# Optimal precharge level for unequal cell levels

## Claim

A one-transistor DRAM cell holds a voltage $V_1$ if a 1 was written and $V_0$ if a 0 was written, both taken at the end of retention, with $V_1>V_0$. The bitline is precharged to $V_p$, and the same $V_p$ serves as the reference for sensing. I want the $V_p$ that makes the weaker of the two read signals as large as possible. I will show that it is

$$V_p^*=\frac{V_1+V_0}{2},$$

and that the signal then guaranteed for either datum is

$$S^*=\frac{V_1-V_0}{2}\,\frac{C_s}{C_s+C_b},$$

where $C_s$ is the storage capacitance and $C_b$ the bitline capacitance.

## Premises and conventions

All voltages are measured from ground. My premises are these.

1. $C_s$ and $C_b$ are positive and independent of voltage. $C_s$ connects the storage node to a plate held at a fixed voltage $V_{pl}$, and $C_b$ connects the bitline to ground.
2. Before the read, the bitline floats at $V_p$. The access transistor then conducts until storage node and bitline have the same voltage.
3. During the read, no charge enters or leaves the pair formed by storage node and bitline. This excludes leakage and coupling from other lines for that short time.
4. The sense amplifier compares the bitline with a reference line that stays at $V_p$. It has no offset.
5. $V_1$ and $V_0$ do not depend on the choice of $V_p$. I drop this premise in a later section, to see what it does.

I count a signal as positive if it has the sign that leads to the correct decision. For a 1 the bitline must end above the reference, and for a 0 below it.

## Step 1: charge sharing

Let the storage node start at $V$, which stands for either $V_1$ or $V_0$. The charge on the storage node is $C_s(V-V_{pl})$ and the charge on the bitline is $C_bV_p$. After the transistor has conducted, both nodes sit at a common voltage $V_f$. By premise 3 the total charge is unchanged:

$$C_s(V-V_{pl})+C_bV_p=C_s(V_f-V_{pl})+C_bV_f.$$

The term $-C_sV_{pl}$ stands on both sides and cancels, so the plate voltage has no direct influence on the read. What remains is

$$V_f=\frac{C_sV+C_bV_p}{C_s+C_b}.$$

I subtract $V_p$, written as $(C_s+C_b)V_p/(C_s+C_b)$:

$$V_f-V_p=\frac{C_sV+C_bV_p-C_sV_p-C_bV_p}{C_s+C_b}=T\,(V-V_p),\qquad T=\frac{C_s}{C_s+C_b}.$$

The transfer ratio $T$ lies between 0 and 1 because both capacitances are positive. It contains neither the datum nor $V_p$.

## Step 2: the two read signals

With the sign convention above, the signals are

$$s_1=T\,(V_1-V_p),\qquad s_0=T\,(V_p-V_0).$$

Raising $V_p$ takes signal from the 1 and gives the same amount to the 0. The sum shows this directly:

$$s_1+s_0=T\,(V_1-V_0).$$

It is independent of $V_p$. The precharge level therefore divides a fixed total between the two data, and my task is to divide it so that the smaller share is largest.

## Step 3: maximising the smaller signal

For any two real numbers,

$$\min(s_1,s_0)=\frac{s_1+s_0}{2}-\frac{|s_1-s_0|}{2}.$$

To verify this, take $s_1\ge s_0$. The right side is then $(s_1+s_0-s_1+s_0)/2=s_0$, which is the smaller number. The other case follows by exchanging the names.

The sum is known from Step 2. The difference is

$$s_1-s_0=T\,(V_1+V_0-2V_p)=-2T\left(V_p-\frac{V_1+V_0}{2}\right).$$

Inserting both gives the guaranteed signal for every precharge level:

$$S(V_p)=\min(s_1,s_0)=T\left[\frac{V_1-V_0}{2}-\left|V_p-\frac{V_1+V_0}{2}\right|\right].$$

The first term in the bracket does not contain $V_p$. The second is subtracted, is never negative, and vanishes at one point, $V_p=(V_1+V_0)/2$. That point is therefore the unique maximum, and the value there is $T(V_1-V_0)/2$. This proves the claim.

The optimum lies halfway between $V_0$ and $V_1$. If both levels lie within the supply range, so does the required precharge voltage.

## What a misplaced precharge costs

The formula for $S(V_p)$ also gives the penalty for any other choice:

$$S^*-S(V_p)=T\,\left|V_p-V_p^*\right|.$$

The penalty is linear in the error, with slope $T$ on either side. The guaranteed signal stays positive as long as $|V_p-V_p^*|<(V_1-V_0)/2$, which is the same as $V_0<V_p<V_1$.

For a precharge at half the supply voltage $V_{DD}$, the penalty is $T|V_{DD}/2-V_p^*|$. It vanishes if and only if the two degraded levels lie symmetrically about mid-supply. I therefore need a drift law to see when that symmetry is lost.

## Drift toward mid-supply

I take a full write, so that the levels start at $V_{DD}$ and at 0, and I hold the plate at $V_{pl}=V_{DD}/2$. During retention the access transistor carries no current. The storage node leaks through the capacitor dielectric to the plate, with a conductance $G_1$ when the node is above the plate and $G_0$ when it is below. The two may differ, which represents a dielectric whose leakage depends on polarity.

For a stored 1, the rate of change of the node charge equals minus the leakage current:

$$C_s\frac{dV_1}{dt}=-G_1\left(V_1-\frac{V_{DD}}{2}\right).$$

With $\tau_1=C_s/G_1$ and the starting value $V_{DD}$, the solution is

$$V_1(t)=\frac{V_{DD}}{2}\left(1+e^{-t/\tau_1}\right).$$

For a stored 0, the same equation holds with $\tau_0=C_s/G_0$ and the starting value 0:

$$V_0(t)=\frac{V_{DD}}{2}\left(1-e^{-t/\tau_0}\right).$$

Neither level crosses mid-supply at a finite time, so each keeps its own conductance throughout. Neither expression contains $V_p$, in agreement with premise 5.

Let the retention interval end at $t_R$, and write $E_1=e^{-t_R/\tau_1}$ and $E_0=e^{-t_R/\tau_0}$. Half the sum and half the difference of the levels give

$$V_p^*=\frac{V_{DD}}{2}+\frac{V_{DD}}{4}(E_1-E_0),\qquad S^*=\frac{T\,V_{DD}}{4}(E_1+E_0).$$

If the 1 decays faster, then $\tau_1<\tau_0$ and $E_1<E_0$, and the optimal precharge lies below mid-supply. If the 0 decays faster, it lies above.

With the precharge left at mid-supply, the signals are $TV_{DD}E_1/2$ and $TV_{DD}E_0/2$, and the guaranteed signal is the smaller of them. The optimal level improves on it by

$$S^*-S\!\left(\frac{V_{DD}}{2}\right)=\frac{T\,V_{DD}}{4}\,|E_1-E_0|.$$

## Earlier reads and many cells

A cell may be read before $t_R$, so I have to check that a precharge chosen for the end of retention does not endanger a younger cell. At fixed $V_p$,

$$\frac{ds_1}{dt}=T\frac{dV_1}{dt}<0,\qquad \frac{ds_0}{dt}=-T\frac{dV_0}{dt}<0,$$

because $V_1$ falls and $V_0$ rises. Both signals are therefore smallest at $t_R$. The minimum over all read times from 0 to $t_R$ equals the minimum at $t_R$, and the same $V_p^*$ maximises it.

The result carries over to many cells that share one precharge voltage and have equal $T$. Let cell $k$ have the degraded levels $V_{1,k}$ and $V_{0,k}$. The weakest 1 comes from the lowest $V_{1,k}$ and the weakest 0 from the highest $V_{0,k}$. The smallest signal in the array is

$$\min\left[T\left(\min_kV_{1,k}-V_p\right),\;T\left(V_p-\max_kV_{0,k}\right)\right].$$

This is the expression of Step 3 with $V_1=\min_kV_{1,k}$ and $V_0=\max_kV_{0,k}$. The two extremes may belong to different cells. The guaranteed signal is positive at the optimum if the lowest 1 lies above the highest 0.

## A reference separate from the precharge

Premise 4 ties the reference to $V_p$. Suppose instead that the reference line has its own voltage $V_r$, while the bitline is still precharged to $V_p$. From Step 1 the final bitline voltages are

$$V_{f1}=V_p+T(V_1-V_p),\qquad V_{f0}=V_p+T(V_0-V_p).$$

The signals are now $V_{f1}-V_r$ and $V_r-V_{f0}$. Their sum is again $T(V_1-V_0)$, so the argument of Step 3 applies with $V_r$ as the variable. The optimum is the mean of the two final voltages:

$$V_r^*=V_p+T\left(\frac{V_1+V_0}{2}-V_p\right).$$

The guaranteed signal is the same $S^*$ as before. A separate reference thus gains no signal over the optimal precharge, but it lets me keep any $V_p$ I like. If I also demand $V_r=V_p$, the bracket must vanish, and I recover $V_p=(V_1+V_0)/2$.

## Levels that depend on the precharge

Now I drop premise 5. The dielectric no longer leaks. Instead the storage node leaks through the access transistor to a bitline that is held at $V_p$ during the whole retention interval. I keep a linear law with time constants $\tau_1$ and $\tau_0$, so each level relaxes toward $V_p$:

$$V_1=V_p+(V_{DD}-V_p)E_1,\qquad V_0=V_p-V_pE_0.$$

The signals become

$$s_1=T(V_{DD}-V_p)E_1,\qquad s_0=TV_pE_0.$$

The first falls with $V_p$ and the second rises. At the crossing point, a higher $V_p$ lowers $s_1$ and a lower $V_p$ lowers $s_0$, so the crossing maximises the smaller signal. Setting $s_1=s_0$ gives

$$V_p^{\dagger}=V_{DD}\frac{E_1}{E_1+E_0},\qquad S^{\dagger}=T\,V_{DD}\frac{E_1E_0}{E_1+E_0}.$$

The condition $s_1=s_0$ still means $V_p=(V_1+V_0)/2$, but the right side now contains $V_p$. The midpoint rule has become an equation to be solved.

I can solve it by repetition: find the levels at the present $V_p$, move the precharge to their midpoint, and start again. One such step gives

$$V_p'=\frac{V_1+V_0}{2}=V_p\left(1-\frac{E_1+E_0}{2}\right)+\frac{V_{DD}E_1}{2}.$$

The level $V_p^{\dagger}$ reproduces itself under this map. Subtracting the map at $V_p^{\dagger}$ from the map at $V_p$ gives

$$V_p'-V_p^{\dagger}=\left(1-\frac{E_1+E_0}{2}\right)(V_p-V_p^{\dagger}).$$

For $0<t_R<\infty$ the factor lies between 0 and 1. The error shrinks at each step without changing sign, and the repetition converges. A single correction stops short of the optimum unless the starting level was already right.

## Numerical illustration: a short-retention embedded DRAM

I return to premises 1 to 5 and to dielectric leakage toward a plate at mid-supply. The array is a model with a supply of 1.0 V and a retention interval of 0.1 ms. I assume $C_s=$ 10 fF, $C_b=$ 40 fF, $\tau_1=$ 0.2 ms and $\tau_0=$ 0.4 ms, so that the stored 1 decays faster.

The transfer ratio is $T=$ 0.200. The decay factors are $E_1=$ 0.607 and $E_0=$ 0.779. The drift law then gives the levels at the end of retention:

- $V_1=$ 0.803 V
- $V_0=$ 0.111 V

Both have moved toward mid-supply, the 1 by more than the 0. Their midpoint is the optimal precharge level, $V_p^*=$ 0.457 V, which is 43.1 mV below mid-supply.

The read signal at the end of retention is plotted against the precharge level $V_p$ for a stored 1 and a stored 0, with $T=$ 0.200, $V_1=$ 0.803 V and $V_0=$ 0.111 V held fixed. The guaranteed signal is the lower of the two lines at each $V_p$. It peaks where they cross, at $V_p^*$, while at $V_{DD}/2$ the line of the 1 is already the lower one.

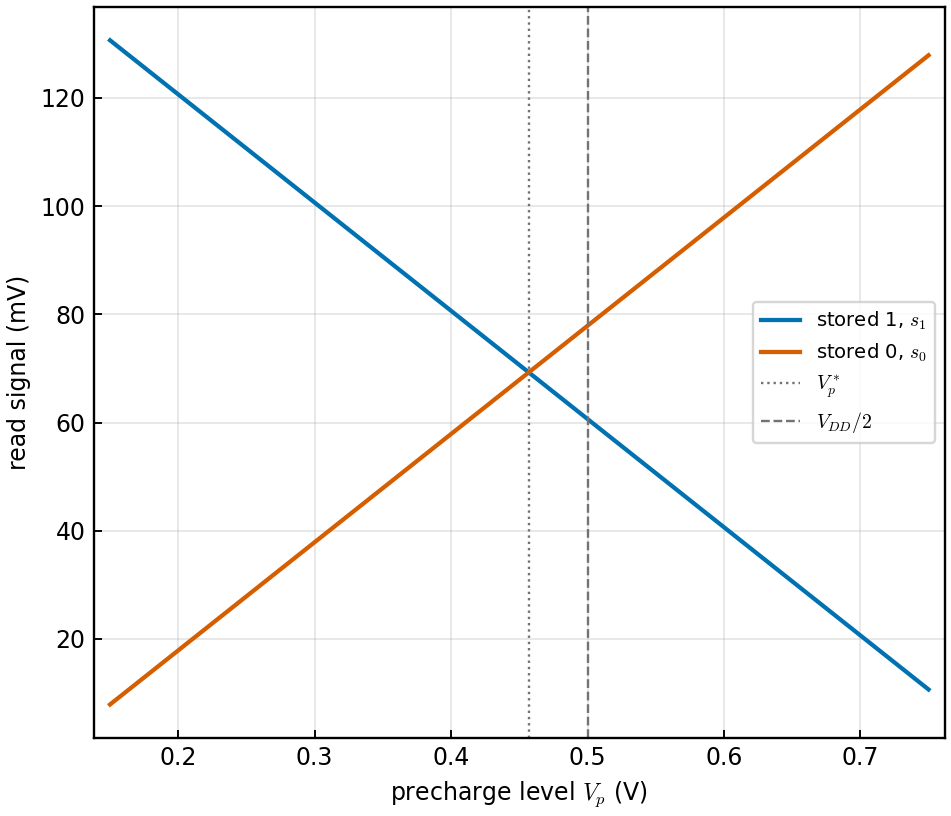

| Precharge level | Signal of the 1 (mV) | Signal of the 0 (mV) | Guaranteed signal (mV) |
|---|---|---|---|
| $V_{DD}/2$ | 60.7 | 77.9 | 60.7 |
| $V_p^*$ | 69.3 | 69.3 | 69.3 |

At mid-supply the 1 is the weaker datum. Lowering the precharge to $V_p^*$ equalises the two signals and raises the guaranteed signal by 8.6 mV, to 1.14 times its former value. In this model array, a read at any time up to the end of retention therefore delivers at least 69.3 mV for either datum.